LEAST RESISTANCE AND GREATEST LOAD IN AN ULTRATHIN VAPOUR CHAMBER

1. The question

A flat vapour chamber has an inner thickness H = 0.25 mm, shared between a wick of thickness w and a vapour gap d, so that H = w + d. It works with acetone at T = 320 K and has to carry Q0 = 3 W. Which gap gives the least thermal resistance?

Conventions and geometry. The chamber is horizontal. The wick lies on the bottom plate, and the vapour gap lies above it. Heat enters through the bottom plate at one end and leaves through the bottom plate at the other end, so it crosses the wick twice. The top plate is insulated. The resistance R is the temperature difference between the underside of the wick at the outer end of the evaporator and the underside of the wick at the outer end of the condenser, divided by the heat load Q. The plates themselves are not counted in R.

The model has these assumed dimensions: width B = 50 mm, evaporator length 10 mm, middle section 40 mm, condenser length 30 mm.

The model fluid has these assumed properties:
- kinematic viscosity of the liquid ν_l = 3.3 × 10⁻⁷ m²/s
- kinematic viscosity of the vapour ν_v = 5 × 10⁻⁶ m²/s
- vapour density ρ_v = 1.6 kg/m³
- latent heat h = 5 × 10⁵ J/kg
- surface tension σ = 0.02 N/m

The model wick has these assumed properties, the same at every thickness:
- permeability K = 5 × 10⁻¹¹ m²
- pore radius r = 0.04 mm
- thermal conductivity k = 2 W/(m K)

All numerical results below belong to this model.

PREDICT: Before reading on, write down whether you expect the best gap for R to be narrower than, equal to, or wider than the gap that carries the most heat.

2. A WRONG ATTEMPT

The conclusion of this attempt is false. One of its five lines contains the fault. Try to find it as you read.

Line 1. With an effective flow length L, the pressure drops of liquid and vapour at load Q are

Δp_l = Q L ν_l / (h B K w)
Δp_v = 12 Q L ν_v / (h B d³)

Line 2. The wick can supply a capillary pressure of at most 2σ/r. Setting the sum of the drops equal to it gives the greatest load at gap d:

Q_cap(d) = 2σ h B / (r L F(d)), with F(d) = ν_l / (K (H − d)) + 12 ν_v / d³

Line 3. The load is greatest where F is least. This happens at d² = s w with s = 6 √(K ν_v / ν_l), hence at

d* = (√(s² + 4 s H) − s) / 2

Here s = 0.165 mm and d* = 0.137 mm.

Line 4. The chamber that needs the least total pressure drop per watt also has the least temperature drop per watt. Therefore R is least at d*.

Line 5. The resistance consists of conduction through the wick at both ends and the temperature drop along the vapour:

R(d) = β (H − d) + γ / d³

β = (1/A_e + 1/A_c) / k
γ = 12 ν_v T L / (ρ_v h² B)

A_e and A_c are the areas of evaporator and condenser. At d* this gives R = 0.174 K/W, which the attempt declares to be the least resistance possible.

3. The symptom

A claimed minimum can be tested by stepping away from it.

PREDICT: Take a trial gap of 0.16 mm, which is wider than d*. If line 4 were right, what would R have to do?

It would have to be at least as large as at d*. The formula in line 5 gives instead:

At d*: R = 0.174 K/W, Q_cap = 5.10 W
At the trial gap: R = 0.134 K/W, Q_cap = 4.74 W

The resistance has fallen, and the trial chamber can still carry the required 3 W. One permitted gap with a smaller R is enough to refute the claim that d* gives the minimum.

The greatest load did go down, as it must when we leave d*. So line 3 survives the test and line 4 does not.

4. The faulty line

The fault is in line 4. It treats the total pressure drop as if it set the temperature drop.

PREDICT: Two pressure drops enter F. Which of them appears in R?

The vapour drop does. Vapour in contact with its liquid is at the saturation temperature, which changes with vapour pressure, so Δp_v produces a temperature difference along the gap. The liquid drop Δp_l does not appear in R. It uses up capillary pressure, and so it limits the load.

The wick therefore has two separate roles:

- For the load, a thicker wick is a wider channel for liquid. Its contribution to F is proportional to 1/w.
- For the resistance, a thicker wick is a longer path for heat. Its contribution to R is proportional to w.

These contributions change in opposite directions with w. Minimising F gives no licence to call R minimal. The attempt wrote down R(d) in line 5 but never minimised it.

5. The mended derivation

Step 1: the flow length.

All heat is taken to travel as latent heat, with uniform evaporation and uniform condensation over their areas. The mass flow rises linearly along the evaporator, equals Q/h in the middle section, and falls linearly to zero along the condenser. A linear ramp counts for half its length. The integral of the mass flow along the chamber is therefore (Q/h) L, with

L = middle length + (evaporator length + condenser length)/2

For the model, L = 60 mm.

Step 2: the liquid.

Darcy's law for slow flow gives the mass flow m through a wick of cross-section B w:

m = (K B w / ν_l) |dp/dx|

Solving for the gradient and integrating along the chamber gives Δp_l as in line 1.

Step 3: the vapour.

Take fully developed laminar flow between flat walls at rest, with constant density, no influence of the side walls, and no inertial pressure change. For a pressure gradient of size G and dynamic viscosity μ_v = ρ_v ν_v, the velocity at height y in the gap is

u(y) = G y (d − y) / (2 μ_v)

PREDICT: Which power of d will the flow per unit width contain?

Integrating from y = 0 to y = d gives a volume flow G d³ / (12 μ_v) per unit width. The cube appears because a wider gap offers both more area and a higher mean speed. Multiplying by ρ_v B, solving for G and integrating along the chamber gives Δp_v as in line 1.

Step 4: the load limit.

Let liquid and vapour have equal pressure at the outer end of the condenser. The vapour pressure is higher by Δp_v at the outer end of the evaporator, while the liquid pressure there is lower by Δp_l. The menisci at that end must hold the sum Δp_l + Δp_v. For a perfectly wetting liquid in pores of radius r they hold at most 2σ/r. This gives Q_cap(d) as in line 2.

Differentiate F, remembering that w = H − d shrinks as d grows:

dF/dd = ν_l / (K w²) − 6² ν_v / d⁴

Setting this to zero gives d⁴ = 6² (K ν_v / ν_l) w². The positive square root is d² = s w. With w = H − d this becomes d² + s d − s H = 0, and its positive root is d*.

The second derivative settles what kind of point this is:

d²F/dd² = 2 ν_l / (K w³) + 12² ν_v / d⁵ > 0

So F is strictly convex between d = 0 and d = H, and d* is its single minimum. The division d² = s w is thus the right answer to the question about greatest load.

Step 5: the resistance.

Heat flux Q/A_e crosses the wick in the evaporator, which costs a temperature difference Q w / (k A_e). The condenser costs Q w / (k A_c). Conduction along the wick and any resistance of the liquid surface are left out of the model.

For the vapour path, use the Clausius–Clapeyron relation with the specific volume of the liquid neglected beside that of the vapour, and with T and ρ_v held at their working values:

dT/dp = T / (ρ_v h)

The vapour path then costs T Δp_v / (ρ_v h). Adding the three differences and dividing by Q gives

R(d) = β (H − d) + γ / d³

PREDICT: Widen the gap at fixed H. Does the first term rise or fall? And the second?

Both fall. The derivative is

dR/dd = −β − 3γ / d⁴ < 0

There is no competition between the terms and no interior minimum. If no load were demanded, R would keep falling as d approached H. But in that limit w goes to zero, F grows without bound, and Q_cap goes to zero. The required load is what stops the gap from growing.

Step 6: the permitted gaps.

The chamber carries Q0 if Q_cap(d) ≥ Q0, that is, if

F(d) ≤ F0, with F0 = 2σ h B / (r L Q0)

F is strictly convex and grows without bound at both ends of the range. If Q0 is smaller than Q_cap(d*), the equation F(d) = F0 therefore has two roots, d1 < d* < d2, and the permitted gaps are those from d1 to d2.

PREDICT: R falls all the way from d1 to d2. Where is its least permitted value?

It lies at the upper end, d2. The mended rule is:

For a required load Q0 below the greatest load, the least resistance is reached at the larger root d2 of F(d) = F0. This is the thinnest wick that still carries the load.

Step 7: solving for d2.

From the definition of s we have 12 ν_v K / ν_l = s² / 3. The condition F = F0 then reads

1/w + s² / (3 d³) = K F0 / ν_l

This suggests a hand iteration: insert a value of d, solve for w, set d = H − w, and repeat. Starting from d*, the successive wick thicknesses are

0.05718 mm, 0.05057 mm, 0.05026 mm

The third value agrees with the root found numerically to within one part in a thousand. The numerical roots are

d1 = 0.0846 mm
d2 = 0.200 mm, with w = 0.0502 mm

As a check, at d2 and 3 W the liquid drop is 946 Pa and the vapour drop is 54.2 Pa. Their sum equals the capillary pressure of 1000 Pa.

6. The size of the error

Compare the two answers at the required load of 3 W.

Wrong answer, d* = 0.137 mm:
- wick part of R: 0.151 K/W
- vapour part of R: 0.0225 K/W
- total: 0.174 K/W
- temperature difference: 0.521 K

Right answer, d2 = 0.200 mm:
- wick part of R: 0.0670 K/W
- vapour part of R: 0.00723 K/W
- total: 0.0742 K/W
- temperature difference: 0.223 K

The attempt overstates the least resistance by a factor of 2.34, or by 134 percent. Its gap is too narrow by 0.0630 mm. In this model most of the excess resistance comes from the unnecessary thickness of wick, and the smaller part comes from the vapour.

The price of the right answer is the reserve of load. At d* the chamber could carry 5.10 W. At d2 it carries 3 W and no more.

PREDICT: Suppose you want to keep some reserve. Starting from d*, which changes faster for a small widening of the gap: the greatest load or the resistance?

The resistance does. At d* the slope of Q_cap is zero, so the loss of load begins with the square of the step. The slope of R is not zero there, so the gain begins with the step itself. The trial gap of section 3 shows the exchange: the greatest load falls by 7.09 percent, while the resistance falls by 22.7 percent.

The load curve is level at d*, whereas the resistance curve slopes downward there and is still falling at d2. Both quantities are plotted against the gap d, each divided by its own value at d*, with H = 0.25 mm and the fluid, the wick properties and the other dimensions held fixed. The horizontal line marks the required load of 3 W, and its right-hand crossing with the load curve is d2, where the permitted gaps end.

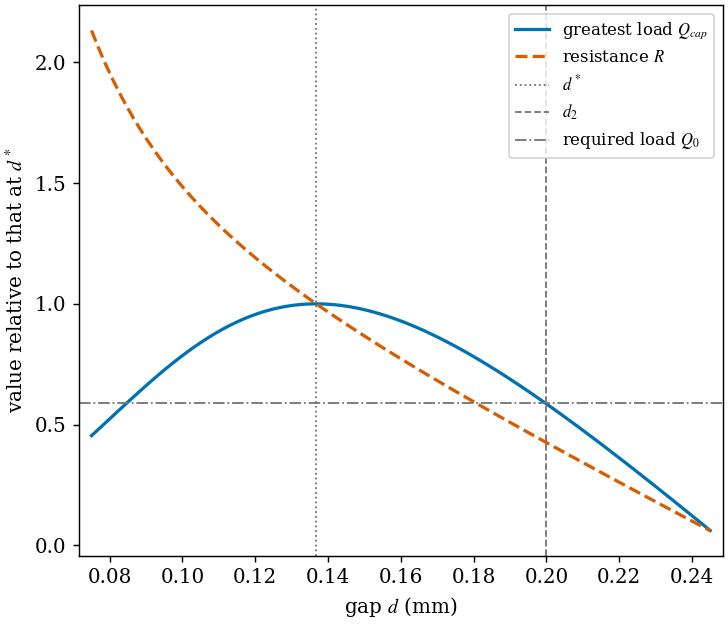

7. Test yourself

Question A. The required load rises to 4 W. Does the best gap become wider or narrower?

Answer. F0 is inversely proportional to the required load, so it falls. The permitted range shrinks towards d*, and its upper end moves down. The new best gap is 0.180 mm, and the least resistance rises to 0.104 K/W.

Question B. For which required load do the two optima coincide?

Answer. They coincide when Q0 equals Q_cap(d*). The two roots then merge at d*, which is the single permitted gap. For every smaller positive load d2 is greater than d*, and because R falls with d, the resistance at d2 is smaller than at d*.

Question C. The wick conductivity k is doubled while K and r stay the same. Does d2 move?

Answer. No. The conductivity does not appear in F(d) = F0, and dR/dd remains negative for every positive k. The wick part of R is halved, but the best gap stays where it was.